# Charge-transfer presensing at 77 K: zero overdrive does not end the transfer

In charge-transfer presensing, a transistor recharges a DRAM bitline with charge taken from a small, precharged sense node. The sense signal grows as the voltage difference between the two data states is erased on the bitline. The first calculation below is **wrong**: it declares the transfer complete when the gate overdrive reaches zero. The mended calculation follows the bitline into the subthreshold region, where the remaining difference decays as a reciprocal of time.

## Model and conventions

The transfer device is an n-channel transistor. Its source is the bitline, with voltage $V$ and constant capacitance $C$, the connected cell included. Its drain is the sense node, with voltage $V_D$ and constant capacitance $C_S$, precharged to $V_{\mathrm{pre}}$. Voltages are measured from the body.

The gate steps to $V_G$ at $t=0$, after charge sharing with the cell has finished, and is then held fixed. The channel current follows the terminal voltages without delay. The model contains no other current, no gate coupling and no charge stored in the channel. The thermal voltage is $\phi=kT/q$, with $k$ the Boltzmann constant and $q$ the elementary charge.

We take a linear body effect, $V_T=V_{T0}+(n-1)V$, with a constant slope factor $n$. The gate overdrive is then

$$
V_G-V-V_T=n\,(V_P-V),\qquad V_P=\frac{V_G-V_{T0}}{n}. \tag{1}
$$

It reaches zero when the bitline reaches $V_P$.

Below threshold we assume Boltzmann statistics and a surface potential fixed by the gate and body, independent of source and drain. The electron densities at the two channel ends are proportional to $e^{-V/\phi}$ and $e^{-V_D/\phi}$. The diffusion current is proportional to their difference,

$$
e^{-V/\phi}\left[1-e^{-(V_D-V)/\phi}\right].
$$

We call the drain saturated when $V_D$ exceeds both $V$ and $V_P$ by many $\phi$, and we then set the bracket to 1. The factor $n$ is absent from the exponent because the source moves while the gate and body stay put.

Above threshold we assume a quadratic law that joins the exponential with the same value and slope. With $u=(V_P-V)/\phi$ and $I_T$ the current at zero overdrive,

$$
I(V)=
\begin{cases}
I_T\,(1+u/2)^2, & u\ge 0,\\
I_T\,e^{u}, & u\le 0.
\end{cases} \tag{2}
$$

The high data state, H, starts at $V_P$. The low state, L, starts at $V_P-\Delta_0$. The temperature is 77 K, and all values in the table are assumed, so the numerical results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Bitline capacitance | $C$ | 40 fF |
| Sense-node capacitance | $C_S$ | 5 fF |
| Current at zero overdrive | $I_T$ | 100 nA |
| Initial difference between the states | $\Delta_0$ | 30 mV |
| Bitline voltage at zero overdrive | $V_P$ | 0.4 V |
| Sense-node precharge | $V_{\mathrm{pre}}$ | 1.1 V |

The thermal voltage is 6.64 mV. The capacitance ratio $G=C/C_S$ is 8.0, and the time scale $\tau=C\phi/I_T$ is 2.65 ns.

## The wrong attempt

**This attempt contains one faulty step, and its answer is wrong.**

**Step 1. Conserve charge.** The two nodes obey

$$
C\,\frac{dV}{dt}=I(V),\qquad C_S\,\frac{dV_D}{dt}=-I(V). \tag{3}
$$

Adding the equations and integrating gives

$$
V_D(t)=V_{\mathrm{pre}}-G\,[V(t)-V(0)]. \tag{4}
$$

Let $\Delta=V_H-V_L$ be the bitline difference between the two states, and let $S=V_{D,H}-V_{D,L}$ be the sense signal. Applying (4) to each state gives

$$
S(t)=G\,[\Delta_0-\Delta(t)]. \tag{5}
$$

**Step 2. Find when the overdrive reaches zero.** State L starts at $u_0=\Delta_0/\phi$, which is 4.52. On the upper branch of (2), equation (3) reads $\tau\,du/dt=-(1+u/2)^2$. State L therefore reaches $V_P$ at

$$
t_z=\tau\int_0^{u_0}\frac{du}{(1+u/2)^2}=\frac{2u_0}{2+u_0}\,\tau, \tag{6}
$$

which is 3.68 ns.

**Step 3. Declare the transfer complete.** "At zero overdrive the device is off. State H starts there and never moves. State L stops when it arrives. Hence $V_H=V_L=V_P$ and $\Delta=0$ for $t\ge t_z$."

**Step 4. Read off the answer.** Equation (5) then gives $S=G\Delta_0$.

**Wrong answer:** the full signal of 240 mV is available at 3.68 ns. Any later strobe finds the same signal, and the sense node of state H stays at 1.1 V.

## The symptom

The attempt predicts a flat sense-node waveform for state H. Equations (2) and (3) give that node an initial slope of $-I_T/C_S$, a fall of 20 mV per nanosecond. The same conflict appears in state L. Step 2 brings it to $V_P$ carrying the current $I_T$, and Step 3 has it carry no current at the same terminal bias.

The two bitline waveforms also cannot merge. In saturation the current depends on $V$ and has no explicit dependence on time. State L reaches $V_P$ at $t_z$, and from there it repeats the path that state H began at $t=0$:

$$
V_L(t)=V_H(t-t_z),\qquad t\ge t_z.
$$

The current in (2) is positive at every finite voltage, so $V_H$ rises strictly with time. It follows that $\Delta(t)=V_H(t)-V_H(t-t_z)$ is positive for $t\ge t_z$, as long as the drain remains saturated. By (5), the signal is then below $G\Delta_0$.

The signature to look for in the waveforms is therefore a pair of sense-node voltages that keep falling after the supposed completion, with a separation smaller than the capacitance ratio predicts.

## The faulty line

The fault is in Step 3: **"At zero overdrive the device is off."** Zero overdrive marks the point where the current equals $I_T$ and the lower branch of (2) takes over. Step 3 replaces that branch by zero. Equations (4), (5) and (6) do not use this replacement and remain valid.

A current law that does vanish at threshold, $I\propto u^2$, would not rescue the attempt. The time to go from $u_0$ to $u$ would be proportional to $1/u-1/u_0$, which diverges as $u\to0$. The finite completion time of Step 2 relies on the nonzero current that Step 3 discards.

## The mended derivation

### One bitline

Let a bitline start at any $V_0\ge V_P$, and measure time from that start. With the gate and body fixed and the drain saturated, (2) and (3) give

$$
C\,\frac{dV}{dt}=I(V_0)\,e^{-(V-V_0)/\phi}.
$$

Substitute $y=e^{(V-V_0)/\phi}$. The exponentials cancel, leaving

$$
\frac{dy}{dt}=\frac{1}{\tau_0},\qquad \tau_0=\frac{C\phi}{I(V_0)}.
$$

Since $y(0)=1$, the solution is $y=1+t/\tau_0$, or

$$
\boxed{V(t)=V_0+\frac{kT}{q}\ln\!\left[1+\frac{q\,I(V_0)\,t}{CkT}\right]} \tag{7}
$$

The current falls as $I(V_0)/(1+t/\tau_0)$. The bitline has no final voltage while the drain remains saturated. For $t\gg\tau_0$ it rises by $\phi\ln10$ per decade of time, which is 15.3 mV at 77 K. By (4), the sense node falls $G$ times as fast, by 122 mV per decade.

### Two data states

Let a second bitline start at $V_0+\delta_0$, with $\delta_0>0$. Its variable $y$, defined with the same $V_0$, obeys the same equation but starts at $e^{\delta_0/\phi}$. Thus $y=e^{\delta_0/\phi}+t/\tau_0$. Subtracting the two voltages gives

$$
\delta(t)=\phi\ln\!\left[1+\frac{e^{\delta_0/\phi}-1}{1+t/\tau_0}\right]. \tag{8}
$$

For $\delta_0\ll kT/q$, expansion to first order in $\delta_0$ gives

$$
\boxed{\frac{\delta(t)}{\delta_0}=\frac{1}{1+q\,I(V_0)\,t/(CkT)}} \tag{9}
$$

The fraction of a small difference that remains equals the fraction of the current that remains.

The source conductance explains why this decay is not exponential. A small difference obeys $C\,d\delta/dt=-g\,\delta$, with $g=-dI/dV=I/\phi$. Along the solution (7), the instantaneous time constant is

$$
\frac{C}{g}=\tau_0+t.
$$

It grows by as much as the time already spent. For $V_0=V_P$, reducing a small difference to 1% of its initial value takes 99 time constants $\tau$, or 263 ns. An exponential with the initial time constant would take 12.2 ns.

### The two states of the example

State H follows (7) from $t=0$, and state L follows it from $t=t_z$. Both enter the tail at $V_P$, so $\tau_0=\tau$ for each. For $t\ge t_z$, with the drain saturated in both states,

$$
V_H=V_P+\phi\ln\!\left(1+\frac{t}{\tau}\right),\qquad
V_L=V_P+\phi\ln\!\left(1+\frac{t-t_z}{\tau}\right). \tag{10}
$$

Their difference replaces the $\Delta=0$ of Step 3:

$$
\Delta(t)=\phi\ln\!\left(1+\frac{t_z}{\tau+t-t_z}\right). \tag{11}
$$

For $t$ much larger than both $t_z$ and $\tau$, and as long as the drain remains saturated, $\Delta\approx\phi\,t_z/t$, so the signal (5) falls short of $G\Delta_0$ by a deficit proportional to $1/t$.

Equation (11) is (8) restarted at $t_z$, with $\delta_0=\Delta(t_z)$. This difference is 5.77 mV, or 0.87 times the thermal voltage, so it does not meet the condition for (9). At late times the residual from (11) exceeds the estimate from (9) by a factor that tends to 1.59. The numbers below use (11).

## The size of the error at 77 K

### Signal at the supposed completion time

At $t_z$ the sense signal is 194 mV, against the claimed 240 mV. The missing 46.2 mV is the fall of the sense node in state H, which the attempt held still. Combining (6) and (11), the missing fraction of the claimed signal is

$$
\frac{\Delta(t_z)}{\Delta_0}=\frac{1}{u_0}\ln\frac{2+3u_0}{2+u_0}, \tag{12}
$$

which is 19.2% here.

This fraction contains neither $I_T$ nor $C$. A stronger transfer device reaches zero overdrive sooner, with the same fraction of the signal missing. Because $t_z<2\tau$, the bitline residual $\Delta(t_z)$ is below $\phi\ln3$, or 7.29 mV. As $\Delta_0\to0$, however, the missing fraction tends to 1.

With the same $\Delta_0$ at 300 K, equation (12) gives 47.5%. Cooling to 77 K thus reduces the error in this model, while the reciprocal time law keeps its form.

### Later strobes

The table follows from (4), (5), (10) and (11).

| Strobe | Time (ns) | Residual $\Delta$ (mV) | Signal $S$ (mV) | Missing fraction (%) | Fall of H sense node (mV) |
|---|---|---|---|---|---|
| Wrong attempt | 3.68 or later | 0 | 240 | 0 | 0 |
| $t_z$ | 3.68 | 5.77 | 194 | 19.2 | 46.2 |
| 3 $t_z$ | 11.0 | 2.08 | 223 | 6.92 | 87.1 |
| 10 $t_z$ | 36.8 | 0.650 | 235 | 2.17 | 143 |
| 30 $t_z$ | 110 | 0.220 | 238 | 0.732 | 199 |

The saturation premise holds throughout the table. The drain-source voltage decreases with time and is smallest in state L. In the last row it is 238 mV, or 35.9 thermal voltages. The bitline is then above $V_P$, so the drain exceeds $V_P$ by more than this.

Compared with the wrong attempt, the mended derivation gives a smaller sense signal at every time, as the plot of $S(t)$ shows for $T$ = 77 K, $\Delta_0$ = 30 mV and $G$ = 8.0. Before $t_z$, state L follows the upper branch of (2) in both curves, and they separate only because the attempt holds state H still. At $t_z$ the wrong curve reaches 240 mV and stays there, while the mended curve has reached only 194 mV and closes the gap with a deficit that falls as $1/t$ at late times.

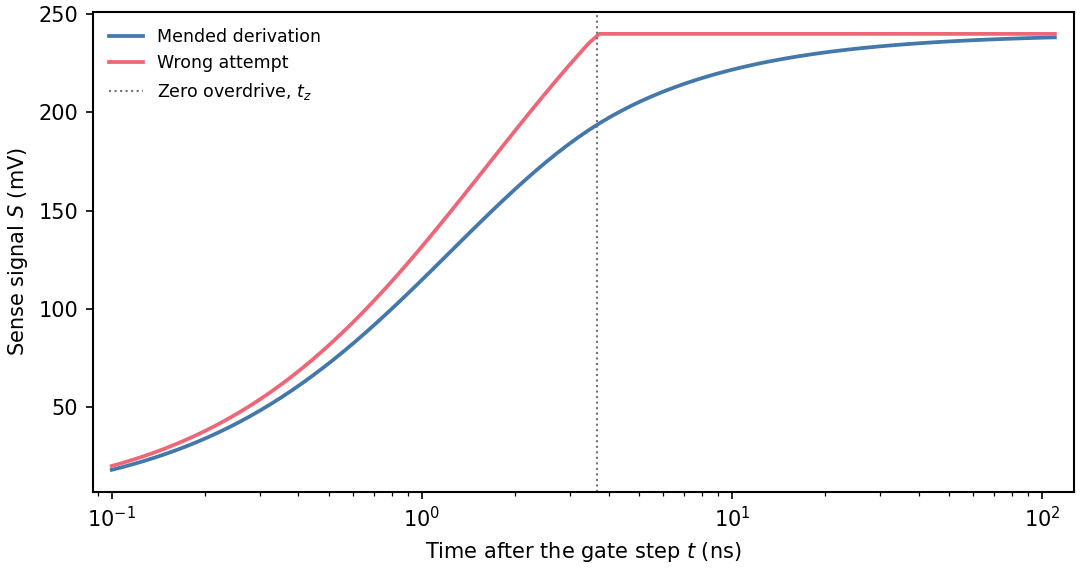

### Time needed for a specified completion

A usable definition of completion is a tolerated missing fraction $\varepsilon=\Delta/\Delta_0$. For $\varepsilon$ no larger than the value in (12), solving (11) for the time gives

$$
t_\varepsilon=t_z-\tau+\frac{t_z}{e^{\varepsilon\Delta_0/\phi}-1}. \tag{13}
$$

| Tolerated missing fraction (%) | Required time (ns) | Multiple of $t_z$ |
|---|---|---|
| 10 | 7.46 | 2.03 |
| 5 | 15.5 | 4.22 |
| 1 | 80.6 | 21.9 |

All three times lie within the interval for which saturation was checked. To bring the signal within 1% of the value that the wrong attempt promised at 3.68 ns, the strobe must wait 21.9 times as long. By then the sense node of state H, which the attempt left at its precharge level, has fallen by 183 mV.